# Contact coupling of nuclear spins: the Pople–Santry formula and the Dirac vector limit

A nuclear magnetic moment polarises the spins of the electrons that reach its nucleus, and this polarisation produces a magnetic field at a second nucleus. The energy of the molecule therefore depends on the relative orientation of the two moments.

## 1. Conventions and premises

SI units are used, and all spins are measured in units of $\hbar$. Two nuclei $N=A,B$ at distinct positions $\mathbf R_N$ have spins $\mathbf I_N$, gyromagnetic ratios $\gamma_N$ and magnetic moments $\mathbf m_N=\hbar\gamma_N\mathbf I_N$. The vacuum permeability is $\mu_0$ and the Bohr magneton is $\mu_{\mathrm B}$.

The part of the electronic energy that is linear in each of the two moments is written

$$E_{AB}=K_{AB}\,\mathbf m_A\cdot\mathbf m_B=hJ_{AB}\,\mathbf I_A\cdot\mathbf I_B,\qquad J_{AB}=\frac{\hbar^2\gamma_A\gamma_B}{h}\,K_{AB}. \tag{1}$$

Section 3 proves this scalar form. The **coupling constant** $J_{AB}$ is a frequency. The **reduced coupling** $K_{AB}$, in T²/J, has the nuclear gyromagnetic ratios divided out. A positive $K_{AB}$ means that antiparallel moments have the lower energy.

Three premises hold throughout.

1. **Singlet ground state.** The nuclei are fixed. The electronic Hamiltonian $H_0$ does not act on spin. Its ground state $|0\rangle$, of energy $E_0$, is a nondegenerate singlet, that is, a state of total spin zero.
2. **Contact perturbation.** The moments act on the electrons through the Fermi contact interaction, with the electron $g$ factor set to 2, and $K_{AB}$ denotes the coupling that this interaction produces. The contact energies are small compared with the excitation energies of $H_0$, and the energy is taken to second order in them.
3. **Orthonormal atomic basis.** The electrons occupy a finite set of real, normalised atomic orbitals $\chi_p$ whose overlaps are set to zero. One of them, the valence s orbital $\chi_A$, has the value $s_A(0)$ at nucleus $A$, and all the others are set to zero there. The orbital $\chi_B$ plays the same role at nucleus $B$, with the value $s_B(0)$.

Two further premises are used where they are named.

4. **Independent electrons.** $H_0$ is a sum of identical one-electron Hamiltonians, each a real symmetric matrix in the basis $\chi_p$ (a tight-binding model). The lowest orbitals are doubly occupied and are separated from the empty ones by a gap.
5. **Closure.** All excited states that contribute to the coupling are assigned one common excitation energy $\Delta E>0$.

## 2. The contact operator

By magnetostatics, the field of a point dipole $\mathbf m_N$ contains the term $\tfrac23\mu_0\mathbf m_N\,\delta(\mathbf r-\mathbf R_N)$, concentrated at the dipole. Electron $k$, with spin $\mathbf s_k$, has the magnetic moment $-2\mu_{\mathrm B}\mathbf s_k$, so its energy in a field $\mathbf B$ is $2\mu_{\mathrm B}\mathbf s_k\cdot\mathbf B$. Summing over electrons and nuclei gives the contact interaction

$$H'=\frac43\mu_0\mu_{\mathrm B}\sum_{N}\sum_k\delta(\mathbf r_k-\mathbf R_N)\,\mathbf s_k\cdot\mathbf m_N. \tag{2}$$

The matrix element of the delta function between two basis orbitals is the product of their values at the nucleus, $\chi_p(\mathbf R_N)\chi_q(\mathbf R_N)$. By premise 3 this equals $s_N^2(0)$ when both orbitals are $\chi_N$, and it vanishes otherwise. Within the basis, the delta function is therefore $s_N^2(0)\,Q_N$, where $Q_N=|\chi_N\rangle\langle\chi_N|$ is the projector onto that orbital. Equation (2) becomes

$$H'=b_A\,\mathbf m_A\cdot\mathbf S_A+b_B\,\mathbf m_B\cdot\mathbf S_B, \tag{3}$$

with

$$\mathbf S_N=\sum_kQ_N(k)\,\mathbf s_k,\qquad b_N=\frac43\mu_0\mu_{\mathrm B}\,s_N^2(0). \tag{4}$$

The operator $\mathbf S_N$ is the **local spin**, the electron spin held in orbital $\chi_N$. It is zero when that orbital is empty or doubly occupied, and it is a spin one-half when the orbital holds one electron. The coefficient $b_N$ is a magnetic field: by equation (3), the electrons present the field $-b_N\mathbf S_N$ to nucleus $N$.

## 3. The coupling in second order

A singlet is unchanged by a common rotation of all electron spins, whereas $\mathbf S_N$ rotates as a vector. The average $\langle0|\mathbf S_N|0\rangle$ is thus a vector equal to all its rotated copies, which makes it zero. The first-order energy vanishes.

Rayleigh–Schrödinger perturbation theory for a nondegenerate state gives the second-order energy

$$E^{(2)}=-\sum_{n\ne0}\frac{\langle0|H'|n\rangle\langle n|H'|0\rangle}{E_n-E_0},$$

where $|n\rangle$ are the excited states of $H_0$, with energies $E_n$. Inserting equation (3) produces terms quadratic in $\mathbf m_A$, terms quadratic in $\mathbf m_B$, and two cross terms. The cross terms are complex conjugates of each other, and their sum is the coupling energy:

$$E_{AB}=-2b_Ab_B\sum_{\alpha,\beta}m_{A\alpha}m_{B\beta}\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|S_{A\alpha}|n\rangle\langle n|S_{B\beta}|0\rangle}{E_n-E_0}.$$

Here $\alpha$ and $\beta$ run over $x,y,z$. Both $H_0$ and $|0\rangle$ are invariant under spin rotations, so the sum over $n$ is a second-rank tensor that is the same in every rotated frame. Such a tensor is a multiple of $\delta_{\alpha\beta}$. This proves the scalar form of equation (1), and the $zz$ component supplies the coefficient:

$$K_{AB}=-2b_Ab_B\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|S_{Az}|n\rangle\langle n|S_{Bz}|0\rangle}{E_n-E_0}. \tag{5}$$

By the Wigner–Eckart theorem, a vector operator in spin space turns a singlet into a state of total spin one. The states that contribute to equation (5) are therefore triplets, and the denominators are singlet–triplet excitation energies. Equation (5) rests on premises 1 to 3.

## 4. The Pople–Santry formula

### Summing over orbital excitations

Under premise 4 the electrons occupy molecular orbitals

$$\psi_j=\sum_pc_{jp}\chi_p$$

with energies $\varepsilon_j$ and real coefficients $c_{jp}$. The index $i$ labels occupied orbitals and the index $a$ labels empty ones. The ground state is the Slater determinant in which each $\psi_i$ holds one electron of each spin.

Since $S_{Nz}$ is a sum of one-electron operators, it connects this determinant to determinants in which one electron has moved from some $\psi_i$ to some $\psi_a$. It conserves the $z$ component of that electron's spin. The orbital part of the matrix element is $\langle\psi_a|Q_N|\psi_i\rangle=c_{iN}c_{aN}$, and the spin part is $+\tfrac12$ for spin up and $-\tfrac12$ for spin down:

$$\langle i\to a,\uparrow|S_{Nz}|0\rangle=\tfrac12c_{iN}c_{aN},\qquad\langle i\to a,\downarrow|S_{Nz}|0\rangle=-\tfrac12c_{iN}c_{aN}.$$

Both excitations cost the energy $\varepsilon_a-\varepsilon_i$. The spin sign appears twice in the numerator of equation (5), once for each nucleus, so each spin direction contributes $\tfrac14c_{iA}c_{aA}c_{iB}c_{aB}$. Adding the two directions gives

$$K_{AB}=-b_Ab_B\sum_{i,a}\frac{c_{iA}c_{aA}c_{iB}c_{aB}}{\varepsilon_a-\varepsilon_i}.$$

Define the **mutual polarisability** of the two s orbitals as

$$\pi_{AB}=4\sum_{i,a}\frac{c_{iA}c_{aA}c_{iB}c_{aB}}{\varepsilon_i-\varepsilon_a}, \tag{6}$$

in which every denominator is negative. Then $K_{AB}=\tfrac14b_Ab_B\pi_{AB}$. Substituting $b_A$ and $b_B$ from equation (4), with $\tfrac14\left(\tfrac43\right)^2=\tfrac49$, gives the **Pople–Santry formula**

$$\boxed{K_{AB}=\frac49\,\mu_0^2\mu_{\mathrm B}^2\,s_A^2(0)\,s_B^2(0)\,\pi_{AB}.} \tag{7}$$

It rests on premises 1 to 4.

### The meaning of the polarisability

The number of electrons in $\chi_A$ is $n_A=2\sum_ic_{iA}^2$. Raise the on-site energy of $\chi_B$ by a small amount $v$, so that the one-electron perturbation is $vQ_B$. Mixing among the occupied orbitals leaves the determinant unchanged, and mixing with the empty orbitals gives, to first order,

$$\delta c_{iA}=v\sum_a\frac{c_{aA}c_{aB}c_{iB}}{\varepsilon_i-\varepsilon_a},\qquad\delta n_A=4\sum_ic_{iA}\,\delta c_{iA}=\pi_{AB}\,v.$$

Thus $\pi_{AB}$ is the change of population on $A$ per unit of on-site energy on $B$, and each spin direction supplies half of it.

A moment $m_B$ along $z$ acts as an on-site energy $+\tfrac12b_Bm_B$ for spin up and $-\tfrac12b_Bm_B$ for spin down. The two populations on $A$ therefore change by $\pm\tfrac14\pi_{AB}b_Bm_B$. The charge on $A$ stays the same to first order, while a local spin $\langle S_{Az}\rangle=\tfrac14\pi_{AB}b_Bm_B$ appears. Its contact energy with a moment $m_A$ along $z$ is $\tfrac14b_Ab_B\pi_{AB}m_Am_B$, which reproduces equation (7).

## 5. Closure: bond order and s character

### Reduction to the bond order

Add premise 5, so that every denominator in equation (6) equals $-\Delta E$. The double sum then factorises:

$$\pi_{AB}=-\frac4{\Delta E}\Big(\sum_ic_{iA}c_{iB}\Big)\Big(\sum_ac_{aA}c_{aB}\Big).$$

The **bond order** between the two s orbitals is defined as $P_{AB}=2\sum_ic_{iA}c_{iB}$, so the first bracket is $P_{AB}/2$. The coefficients $c_{jp}$ form an orthogonal matrix, whose columns for $A$ and $B$ are orthogonal to each other:

$$\sum_ic_{iA}c_{iB}+\sum_ac_{aA}c_{aB}=0.$$

The second bracket is therefore $-P_{AB}/2$, and

$$\pi_{AB}=\frac{P_{AB}^2}{\Delta E},\qquad K_{AB}=\frac49\,\mu_0^2\mu_{\mathrm B}^2\,s_A^2(0)\,s_B^2(0)\,\frac{P_{AB}^2}{\Delta E}. \tag{8}$$

Under premises 1 to 5, the reduced coupling is positive whenever $P_{AB}\ne0$. By equation (1), $J_{AB}$ then has the sign of $\gamma_A\gamma_B$.

### A bond between two hybrids

On each atom, form a hybrid from the s orbital $\chi_N$ and a p orbital $\chi_{N'}$ that points along the bond:

$$\eta_N=\sqrt{f_N}\,\chi_N+\sqrt{1-f_N}\,\chi_{N'}.$$

The weight $f_N$, between 0 and 1, is the **s character** of the hybrid. An orthogonal transformation among the occupied orbitals leaves $P_{AB}$ unchanged, so localised orbitals may be used to evaluate it. Suppose that one of them is the nonpolar bond orbital $(\eta_A+\eta_B)/\sqrt2$, and that no other contains both $\chi_A$ and $\chi_B$. The bond orbital has the coefficient $\sqrt{f_N/2}$ on $\chi_N$, which gives $P_{AB}=\sqrt{f_Af_B}$ and

$$K_{AB}=\frac49\,\mu_0^2\mu_{\mathrm B}^2\,s_A^2(0)\,s_B^2(0)\,\frac{f_Af_B}{\Delta E}. \tag{9}$$

At fixed contact densities $s_N^2(0)$ and fixed $\Delta E$, the coupling is proportional to the product of the two s characters.

If an atom's s orbital is shared completely among $\nu$ equivalent orthonormal hybrids, their s characters add up to one, so each is $1/\nu$. In a model Si–H bond with a pure s orbital on hydrogen, $f_Af_B$ is then $\tfrac14$ for four equivalent silicon hybrids and $\tfrac13$ for three. At equal contact densities and equal $\Delta E$, the two couplings are in the ratio 3 to 4.

### The sign without closure

Equation (6) itself allows a negative coupling, as the following chain shows. Take four orbitals in a row, with zero on-site energies, a matrix element $-t$ between neighbours ($t>0$), and four electrons. The eigenvectors and energies are

$$c_{jp}=\sqrt{\tfrac25}\,\sin\frac{jp\pi}5,\qquad\varepsilon_j=-2t\cos\frac{j\pi}5,$$

and the orbitals $j=1,2$ are occupied. Let $A$ and $B$ be sites 1 and 3. For $j=1,2,3,4$, the products $c_{jA}c_{jB}$ equal $1/(2\sqrt5)$ times $+1,-1,-1,+1$, so $P_{AB}=0$ and equation (8) gives zero.

The excitations $1\to4$ and $2\to3$ cost $(\sqrt5+1)t$ and $(\sqrt5-1)t$, while $1\to3$ and $2\to4$ each cost $\sqrt5\,t$. With these denominators, equation (6) gives

$$\pi_{AB}=-\frac1{5t}\left(\frac1{\sqrt5+1}+\frac1{\sqrt5-1}-\frac2{\sqrt5}\right)=-\frac1{10\sqrt5\,t}.$$

The non-negative sign in equation (8) is thus a consequence of premise 5 and does not follow from premises 1 to 4.

## 6. The Dirac vector limit

### Closure for a correlated state

Now drop premise 4 and apply premise 5 directly to equation (5). The common denominator comes out of the sum. The term $n=0$ may be added, because $\langle0|S_{Nz}|0\rangle=0$, and completeness, $\sum_n|n\rangle\langle n|=1$, reduces the numerators to $\langle0|S_{Az}S_{Bz}|0\rangle$.

This average is real, since the local spins of two orthogonal orbitals are Hermitian and commute. In a singlet the $xx$, $yy$ and $zz$ averages are equal, so each is one third of $\langle\mathbf S_A\cdot\mathbf S_B\rangle$. Hence

$$K_{AB}=-\frac{2b_Ab_B}{3\Delta E}\langle\mathbf S_A\cdot\mathbf S_B\rangle=-\frac{32}{27}\,\mu_0^2\mu_{\mathrm B}^2\,s_A^2(0)\,s_B^2(0)\,\frac{\langle\mathbf S_A\cdot\mathbf S_B\rangle}{\Delta E}. \tag{10}$$

Under premises 1, 2, 3 and 5, the coupling is proportional to the ground-state correlation of the two local spins. Antiparallel electron spins give a positive $K_{AB}$.

### Two electrons in two orbitals

Restrict the basis to $\chi_A$ and $\chi_B$, and place two electrons in it. Define the covalent and ionic spatial functions

$$\Phi_{\mathrm{cov}}=\frac{\chi_A(1)\chi_B(2)+\chi_B(1)\chi_A(2)}{\sqrt2},\qquad\Phi_{\mathrm{ion}}=\frac{\chi_A(1)\chi_A(2)+\chi_B(1)\chi_B(2)}{\sqrt2}.$$

At zero overlap they are orthonormal. Both are symmetric under exchange of the electrons, so the Pauli principle pairs each with the antisymmetric singlet spin function. The state built on $\Phi_{\mathrm{cov}}$ is the **Heitler–London pair**.

In the product $\mathbf S_A\cdot\mathbf S_B$, the terms in which both projectors act on the same electron vanish, because $Q_AQ_B=0$. What remains is

$$\mathbf S_A\cdot\mathbf S_B=\big[Q_A(1)Q_B(2)+Q_B(1)Q_A(2)\big]\,\mathbf s_1\cdot\mathbf s_2. \tag{11}$$

The bracket leaves $\Phi_{\mathrm{cov}}$ unchanged and annihilates $\Phi_{\mathrm{ion}}$. With one electron in each orbital, the spin correlation therefore reduces to the scalar product of two spin vectors; this case is the **Dirac vector limit**.

Dirac's identity expresses that product through the operator $X_{12}$ that exchanges the two spins:

$$\mathbf s_1\cdot\mathbf s_2=\tfrac12X_{12}-\tfrac14.$$

The singlet has $X_{12}=-1$, so $\langle\mathbf s_1\cdot\mathbf s_2\rangle=-\tfrac34$. Taking the Heitler–London pair as the ground state in equation (10) gives

$$\boxed{K_{\mathrm{HL}}=\frac89\,\mu_0^2\mu_{\mathrm B}^2\,\frac{s_A^2(0)\,s_B^2(0)}{\Delta E}.} \tag{12}$$

In the molecular-orbital (MO) state, both electrons occupy $(\chi_A+\chi_B)/\sqrt2$. Multiplying out the two factors gives the spatial function $(\Phi_{\mathrm{cov}}+\Phi_{\mathrm{ion}})/\sqrt2$. By equation (11) its ionic half contributes nothing, so $\langle\mathbf S_A\cdot\mathbf S_B\rangle=-\tfrac38$ and

$$K_{\mathrm{MO}}=\frac49\,\mu_0^2\mu_{\mathrm B}^2\,\frac{s_A^2(0)\,s_B^2(0)}{\Delta E},\qquad K_{\mathrm{HL}}=2K_{\mathrm{MO}}. \tag{13}$$

This value of $K_{\mathrm{MO}}$ agrees with equation (8), since the state has $P_{AB}=1$. At equal contact densities and equal $\Delta E$, the Heitler–London coupling is twice the MO coupling, because the probability of finding one electron in each orbital is 1 instead of $\tfrac12$.

## 7. One Hamiltonian that contains both limits

Let the two orbitals have zero on-site energy and a hopping matrix element $-t$, with $t>0$. Let double occupation of either orbital cost a repulsion energy $U\ge0$. These terms define $H_0$ for the two-site Hubbard model.

Two electrons in four spin orbitals have six states, which form three singlets and one triplet. With a single triplet level, equation (5) has a single denominator. Premise 5 is then satisfied automatically, and $\Delta E$ is the singlet–triplet gap.

Hopping turns each of $\chi_A(1)\chi_B(2)$ and $\chi_B(1)\chi_A(2)$ into $-t\sqrt2\,\Phi_{\mathrm{ion}}$. It therefore annihilates their difference, which is the spatial function of the triplet, and the triplet has energy zero. The difference of the two doubly occupied functions is annihilated in the same way and is a singlet of energy $U$. The remaining singlets are mixed, and in the basis $(\Phi_{\mathrm{cov}},\Phi_{\mathrm{ion}})$

$$H_0=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}.$$

The eigenvalues obey $E(E-U)=4t^2$. The lower one is negative, so it belongs to a nondegenerate singlet ground state, as premise 1 requires. Setting $E_0=-\Delta E$ gives

$$\Delta E\,(\Delta E+U)=4t^2,\qquad\Delta E=\tfrac12\Big(\sqrt{U^2+16t^2}-U\Big). \tag{14}$$

Write the ground state as $\sqrt w\,\Phi_{\mathrm{cov}}+\sqrt{1-w}\,\Phi_{\mathrm{ion}}$, where $w$ is the covalent weight. The first row of the eigenvalue equation reads $2t\sqrt{1-w}=\Delta E\sqrt w$. Squaring it and using equation (14) gives $(1-w)/w=\Delta E/(\Delta E+U)$. Equation (11) gives the spin correlation, and equation (10) then gives the coupling:

$$w=\frac{\Delta E+U}{2\Delta E+U},\qquad\langle\mathbf S_A\cdot\mathbf S_B\rangle=-\tfrac34w,\qquad K_{AB}=2w\,K_{\mathrm{MO}}. \tag{15}$$

Here $K_{\mathrm{MO}}$ is evaluated with the gap $\Delta E$ of equation (14).

At $U=0$ the gap is $2t$ and $w=\tfrac12$, which recovers the Pople–Santry result. As $U/\Delta E$ grows, $w$ rises monotonically towards 1, which recovers the Dirac vector limit.

The factor of two refers to equal gaps. If $U$ grows at fixed $t$, the gap falls asymptotically as $4t^2/U$, and the coupling rises through $1/\Delta E$ as well as through $w$.

## 8. Numerical illustration: a model of H₂

Model a molecule of the process gas H₂ by two electrons in two 1s orbitals that obey premise 3, so that $f_A=f_B=1$. The parameters below are assumed, and the results are those of the model.

- The singlet–triplet gap is assumed to be $\Delta E$ = 10 eV in all cases.
- Each nucleus has spin one-half and $\hbar\gamma=g_{\mathrm n}\mu_{\mathrm N}$, where $\mu_{\mathrm N}$ is the nuclear magneton and the $g$ factor is assumed to be $g_{\mathrm n}$ = 5.6.
- The value of each orbital at its own nucleus is taken from the normalised function $(\zeta^3/\pi a_0^3)^{1/2}e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius and the exponent is assumed to be $\zeta$ = 1.

The contact density is $s^2(0)=\zeta^3/(\pi a_0^3)$ = 2.15 × 10³⁰ m⁻³. Equation (4) gives the contact field $b$ = 33.4 T.

The contact energy of one nucleus is $A_{\mathrm c}=b\,g_{\mathrm n}\mu_{\mathrm N}$, which corresponds to the frequency $A_{\mathrm c}/h$ = 1.42 GHz. The ratio $A_{\mathrm c}/\Delta E$ is 5.9 × 10⁻⁷, so the smallness condition of premise 2 is met.

In the MO state $P_{AB}=1$, and $\pi_{AB}=1/\Delta E$ = 0.10 eV⁻¹. Equations (1) and (7) combine to give

$$J_{\mathrm{MO}}=\frac{A_{\mathrm c}^2\,\pi_{AB}}{4h}=\frac{A_{\mathrm c}^2}{4h\,\Delta E}.$$

For an intermediate case, assume a repulsion $U$ = 5 eV. Equation (14) then requires $t$ = 6.12 eV to keep the same gap. Equations (12), (13) and (15) give the three rows of the table.

| Ground state | $w$ | $\langle\mathbf S_A\cdot\mathbf S_B\rangle$ | $K_{AB}$ (T²/J) | $J_{AB}$ (Hz) |
|---|---|---|---|---|
| Molecular orbital | 1/2 | −3/8 | 1.74 × 10²⁰ | 210 |
| Intermediate | 0.60 | −0.45 | 2.09 × 10²⁰ | 252 |
| Heitler–London | 1 | −3/4 | 3.48 × 10²⁰ | 420 |

For two nuclei of spin one-half, Dirac's identity gives $\mathbf I_A\cdot\mathbf I_B=\tfrac14$ in the nuclear triplet and $-\tfrac34$ in the nuclear singlet. With the nuclei held fixed, equation (1) therefore places the nuclear singlet below the nuclear triplet by $hJ_{AB}$. In this model of H₂ the splitting is 210 Hz from the Pople–Santry formula and 420 Hz in the Dirac vector limit.

The plot below shows how the two-site Hubbard model joins these two values: it gives $J_{AB}=2wJ_{\mathrm{MO}}$ from equation (15) against $U/\Delta E$, with $t$ adjusted to hold the gap at $\Delta E$ = 10 eV. The coupling rises monotonically and is halfway between the limits at $U=2\Delta E$, where $w=\tfrac34$. The intermediate case of the table, marked at $U/\Delta E$ = 0.50, still lies closer to the Pople–Santry value.

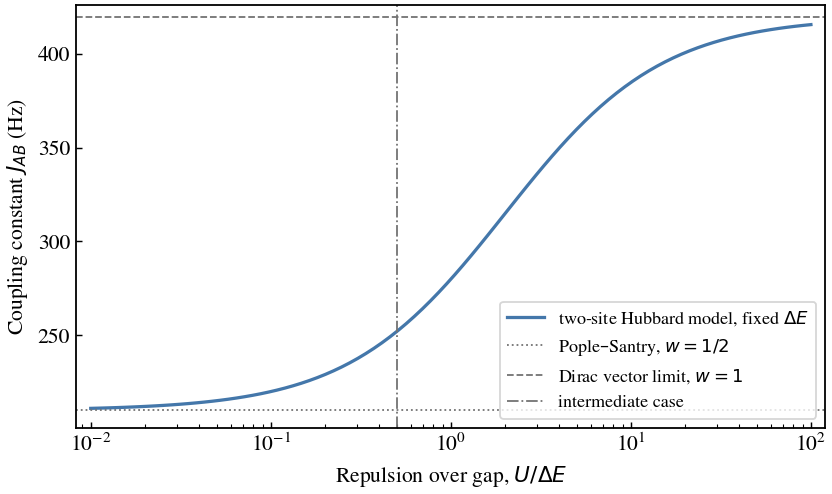

